# Binding energies from the fall-off of a form factor

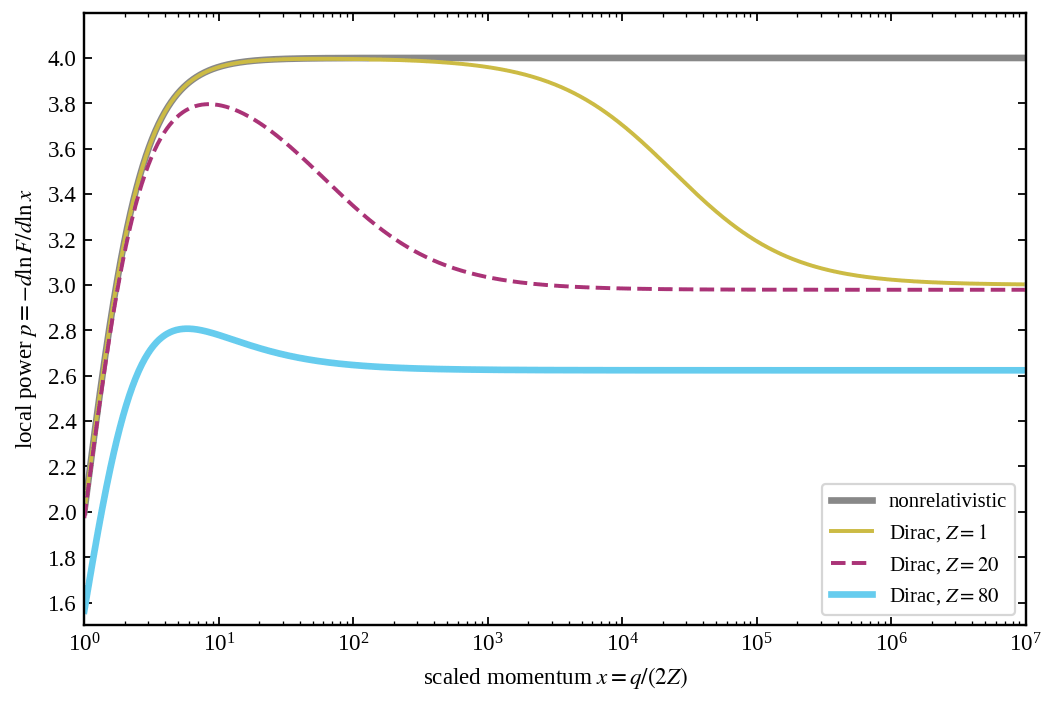

The curves describe $F(q)$, the Fourier transform of the 1s electron density around a point nucleus of charge $Z$, with $q$ in inverse bohr. They come from closed formulas. The binding energy $B$ isn't plotted, but it can be read from them.

**Light blue, right edge.** Close to the nucleus the Dirac density varies as $r^{2\gamma-2}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$ and $\alpha\approx1/137$. This singularity sets the final power, $p_\infty=2\gamma+1$. The same $\gamma$ fixes the energy, $B=mc^2(1-\gamma)$, so

$$B=\tfrac12\,mc^2\,(3-p_\infty),\qquad mc^2=511\ \text{keV}.$$

Read the level and insert it. An error of 0.01 in $p_\infty$ shifts $B$ by 2.6 keV; the exact result is 96 keV.

**Yellow, halfway down the long descent.** Here the final level is too close to 3 to be useful, but the position of the descent helps. The tail of $F$ is a sum of two powers, $x^{-(2\gamma+1)}$ and $x^{-(2\gamma+2)}$. They are equal at $x_*$, where $p$ lies half a unit above its final level. For small $Z\alpha$, $x_*\approx4/[\pi(Z\alpha)^2]$ and $B\approx\tfrac12mc^2(Z\alpha)^2$, giving

$$B\approx\frac{2mc^2}{\pi x_*}\approx\frac{325\ \text{keV}}{x_*}.$$

Find where yellow crosses 3.5. Even the loose bracket $2\times10^4$ to $3\times10^4$ gives 16 to 11 eV, around hydrogen's familiar ground-state energy.

**Magenta, descent and right edge.** Both methods work here. Try each: they should agree at roughly 5 keV.

**Light blue, the hump.** Compare its height with the final level. The rise is less than half a unit, so the second method has no point to read.

**The far right, all Dirac curves.** These tails belong to a point nucleus. In a real atom, nuclear size changes $F$ before the light blue limit is reached, and yellow's descent lies at momenta that probe the proton's structure. The estimates use the model's tails, not a practical scattering measurement.